# Frequency of the ordinary Walsh–Platzman wave near cyclotron resonance in a model of rubidium

## Question

I am stuck on a problem about waves that cross a metal at right angles to a magnetic field. Rubidium at $T=$ 1.3 K is represented by an unbounded, isotropic, Galilean-invariant Fermi liquid in a neutralising background, with no collisions and no spin polarisation. The parameters are assumed round values, not measurements on Rb:

- electron density $n=$ 10²⁸ m⁻³;
- spin-symmetric Landau parameters $F_1^s=$ 0.6 and $F_2^s=$ −0.1, with $F_l^s=0$ for $l\ge3$.

A static field $B=$ 2 T points along $z$. A wave of wavelength $2\pi/q=$ 50 µm travels along $x$ with its electric field along $z$ (the ordinary wave).

**(a)** Why does the dispersion relation become $\sigma_{zz}(q,\omega)=0$ when $\omega_p\gg cq$?

**(b)** Show that free electrons have a branch $\omega=\omega_c[1-(qR_c)^2/10]$, and that with interactions it ends at $\omega_c(1+F_2^s/5)$ as $q\to0$.

**(c)** Find the frequency and group velocity, and the error made by setting $\sigma_{zz}=0$.

The current is an $l=1$ quantity, so how can $F_2^s$ set the frequency?

## Answer

A large plasma frequency forces the current in the wave almost to zero. What oscillates is then a currentless deformation of the Fermi surface, the harmonic $l=2$, $m=1$, and its frequency contains $F_2^s$.

I use SI units, electron charge $-e$, mass $m_e$, and fields proportional to $e^{i(qx-\omega t)}$. The scales are

$$k_F=(3\pi^2n)^{1/3},\qquad m^*=m_e\left(1+\frac{F_1^s}{3}\right),\qquad v_F=\frac{\hbar k_F}{m^*},$$

$$\omega_c=\frac{eB}{m^*},\qquad R_c=\frac{v_F}{\omega_c}=\frac{\hbar k_F}{eB},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m_e}.$$

Note that $\omega_c$ contains the effective mass. The treatment is linear and semiclassical, with the premises $q\ll k_F$ and $k_BT,\ \hbar\omega,\ \hbar\omega_c\ll E_F=\hbar^2k_F^2/2m^*$. I write $w=\omega/\omega_c$ and $X=qR_c$.

### 1. The wave condition

The system is symmetric under the reflection $z\to-z$, so a field $E$ along $z$ drives a current along $z$ and decouples from the other polarisations. Maxwell's equations give $(c^2q^2-\omega^2)E=i\omega j_z/\varepsilon_0$. With $j_z=\sigma_{zz}E$ this is

$$\frac{\sigma_{zz}}{\sigma_D}=-\frac1\Lambda,\qquad \sigma_D=\frac{i\varepsilon_0\omega_p^2}{\omega},\qquad \Lambda=\frac{\omega_p^2}{c^2q^2-\omega^2}.\tag{1}$$

Here $\sigma_D$ is the collisionless Drude conductivity. When $\omega_p$ is much larger than both $cq$ and $\omega$, we have $|\Lambda|\gg1$. The conductivity must then be a tiny fraction of its Drude value, and in the limit $\sigma_{zz}=0$. This answers (a).

### 2. The kinetic equation

Write the change in the quasiparticle distribution as $(-\partial f_0/\partial\epsilon)\,\nu(\theta,\varphi)$, where $f_0$ is the Fermi function and the angles give the direction of the momentum, with polar axis $z$. Expand $\nu=\sum\nu_{lm}Y_{lm}$ in spherical harmonics with Condon–Shortley phases, normalised so that the angular average $\langle|Y_{lm}|^2\rangle$ is 1.

The interaction $\sum_lF_l^sP_l$ turns $\nu$ into the departure from local equilibrium $\bar\nu$, with components

$$\bar\nu_{lm}=a_l\nu_{lm},\qquad a_l=1+\frac{F_l^s}{2l+1}.$$

The Landau–Silin equation, $\partial_t\nu+(v_x\partial_x+\omega_c\partial_\varphi)\bar\nu=-eEv_z$, becomes

$$w\nu=\left(X\sin\theta\cos\varphi-i\partial_\varphi\right)\bar\nu-\frac{iev_FE}{\omega_c}\cos\theta.\tag{2}$$

With the density of states $N_0=3n/(m^*v_F^2)$, the current is

$$j_z=-eN_0\langle v_z\bar\nu\rangle=-\frac{eN_0v_Fa_1}{\sqrt3}\,\nu_{10}.\tag{3}$$

At $q=0$, equations (2) and (3) give $\sigma_{zz}=\sigma_D$. If also $E=0$, each harmonic oscillates by itself at $\omega=m\,a_l\,\omega_c$.

At finite $q$ the harmonics are coupled by the matrix elements

$$\langle l+1,m\pm1|\sin\theta\cos\varphi|l,m\rangle=\mp\frac12\sqrt{\frac{(l\pm m+1)(l\pm m+2)}{(2l+1)(2l+3)}}$$

and their transposes. The field drives $(1,0)$, which couples to $(2,\pm1)$. Of these two, $(2,1)$ resonates at a positive frequency, $a_2\omega_c$.

### 3. The conductivity near resonance

Take $0<a_2<2$, small $X$, and $w-a_2$ of order $X^2$. Relative to $\nu_{21}$, its neighbours $\nu_{10}$, $\nu_{30}$ and $\nu_{32}$ are of order $X$. Projecting (2) on these four harmonics and keeping the leading order gives

$$w\nu_{10}=-\frac{Xa_2}{\sqrt{10}}\,\nu_{21}-\frac{iev_FE}{\sqrt3\,\omega_c},\tag{4}$$

$$(w-a_2)\nu_{21}=X\left(-\frac{a_1\nu_{10}}{\sqrt{10}}+\sqrt{\frac3{70}}\,\nu_{30}-\frac{\nu_{32}}{\sqrt7}\right),\tag{5}$$

$$w\nu_{30}=\sqrt{\frac3{70}}\,Xa_2\nu_{21},\qquad (w-2)\nu_{32}=-\frac{Xa_2}{\sqrt7}\,\nu_{21}.\tag{6}$$

The harmonic $(4,1)$ needs a check, because it is degenerate with $(2,1)$ for free electrons. By (6), its source is

$$(w-1)\nu_{41}=X\left(-\sqrt{\frac5{63}}\,\nu_{30}+\frac{\nu_{32}}{\sqrt{42}}\right)=\frac{2X^2a_2(w-1)}{7\sqrt6\,w(2-w)}\,\nu_{21}.$$

The factor $w-1$ cancels, so $\nu_{41}$ stays of order $X^2$ and can be dropped at this order.

Insert (6) into (5) and put $w=a_2$ in the terms that already carry $X^2$:

$$(w-w_0)\nu_{21}=-\frac{Xa_1}{\sqrt{10}}\,\nu_{10},\qquad w_0=a_2-CX^2,$$

$$C=\frac{a_2}{7(2-a_2)}-\frac3{70}=\frac{13a_2-6}{70(2-a_2)}.$$

Eliminating $\nu_{21}$ from (4) in the same way and using (3) gives

$$\frac{\sigma_{zz}}{\sigma_D}=\frac{w-w_0}{w-w_0-a_1X^2/10}.\tag{7}$$

### 4. The dispersion relation

The conductivity vanishes at $w=w_0$. To order $(qR_c)^2$,

$$\boxed{\ \omega=\omega_c\left[1+\frac{F_2^s}{5}-C\,(qR_c)^2\right]\ }\tag{8}$$

For free electrons $a_1=a_2=1$ and $C=1/10$, so

$$\omega=\omega_c\left[1-\frac{(qR_c)^2}{10}\right].$$

The pole of (7) then lies at $\omega_c$, and the wave runs just below the cyclotron resonance. With interactions, (8) tends to $\omega_c(1+F_2^s/5)$ as $q\to0$. This answers (b).

At the zero, $\nu_{10}=0$, while (4) gives a nonzero field $E\propto X\nu_{21}$. The leading deformation is $Y_{21}\propto\sin\theta\cos\theta\,e^{i\varphi}$. The upper and lower halves of the Fermi surface shift sideways in opposite directions, and the pattern rotates about $\mathbf B$ without carrying a current. Since $\nu_{10}$ vanishes, $F_1^s$ enters (8) through $m^*$ alone.

For finite $\Lambda$, substituting (7) into (1) moves the frequency from (8) by

$$\delta\omega=\omega_c\,\frac{a_1X^2}{10(1+\Lambda)}.\tag{9}$$

### 5. Numbers

The assumed parameters give the following values, which belong to the model:

- $k_F=$ 6.67 nm⁻¹ and $m^*/m_e=$ 1.2, so $v_F=$ 643 km/s and $E_F=$ 1.41 eV;
- $\omega_c=$ 2.93 × 10¹¹ s⁻¹, or $\omega_c/2\pi=$ 46.65 GHz;
- $R_c=$ (6.43 × 10⁵ m/s)/(2.93 × 10¹¹ s⁻¹) = 2.19 µm;
- $X=$ (0.126 µm⁻¹)(2.19 µm) = 0.276;
- $\omega_p=$ 5.64 × 10¹⁵ s⁻¹, against $cq=$ 3.77 × 10¹³ s⁻¹.

The semiclassical premises hold: $k_BT/E_F=$ 7.9 × 10⁻⁵, $\hbar\omega_c/E_F=$ 1.4 × 10⁻⁴ and $q/k_F=$ 1.9 × 10⁻⁵.

With $a_2=$ 0.98 and $C=$ 0.0944, equation (8) gives

$\omega/2\pi=$ (46.65 GHz) × (0.9800 − 0.0072) = **45.39 GHz**.

Relative to $\omega_c/2\pi$, the $F_2^s$ term lowers the frequency by 933 MHz and the finite wavelength by a further 335 MHz. Because $R_c$ does not depend on the mass, the same $X$ applies when the interactions are switched off:

| Case | $\omega/2\pi$ at $q\to0$ (GHz) | $\omega/2\pi$ at the given $q$ (GHz) |
|---|---|---|
| Free electrons | 55.98 | 55.56 |
| With $F_1^s$, but $F_2^s=0$ | 46.65 | 46.30 |
| With $F_1^s$ and $F_2^s$ | 45.72 | 45.39 |

Differentiating (8) gives the group velocity,

$d\omega/dq=-2CXv_F=$ −2 × 0.0944 × 0.276 × 643 km/s = **−33 km/s**.

It is negative, so a wave packet moves opposite to the phase fronts.

To test the expansion in $X$, set $\nu_{10}=0$ in (2) and solve the eigenvalue problem for the nine harmonics with $2\le l\le4$ that are odd in $z$ (those with $l+m$ odd). The frequency comes out 2.2 MHz above (8), which is 0.66 % of the wavelength-dependent shift.

The plot below shows $\omega/\omega_c$ against $X=qR_c$ for free electrons and for $F_2^s=$ −0.1, each in units of its own $\omega_c$. The interaction moves the end of the branch from $\omega_c$ to 0.98 $\omega_c$, and both branches fall as $X$ grows, so the group velocity is negative. The nine-harmonic result can hardly be told from (8) at the given $X=$ 0.276, and it rises gradually above (8) at shorter wavelengths.

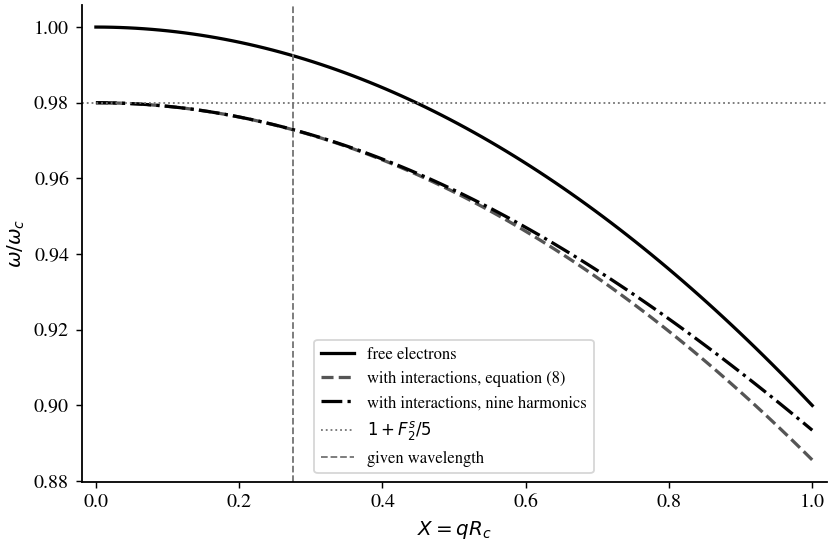

Finally, $\Lambda=$ 2.24 × 10⁴, so by (9) the error made by setting $\sigma_{zz}=0$ is $\delta\omega/2\pi=$ **19 kHz**, less than a thousandth of that shift.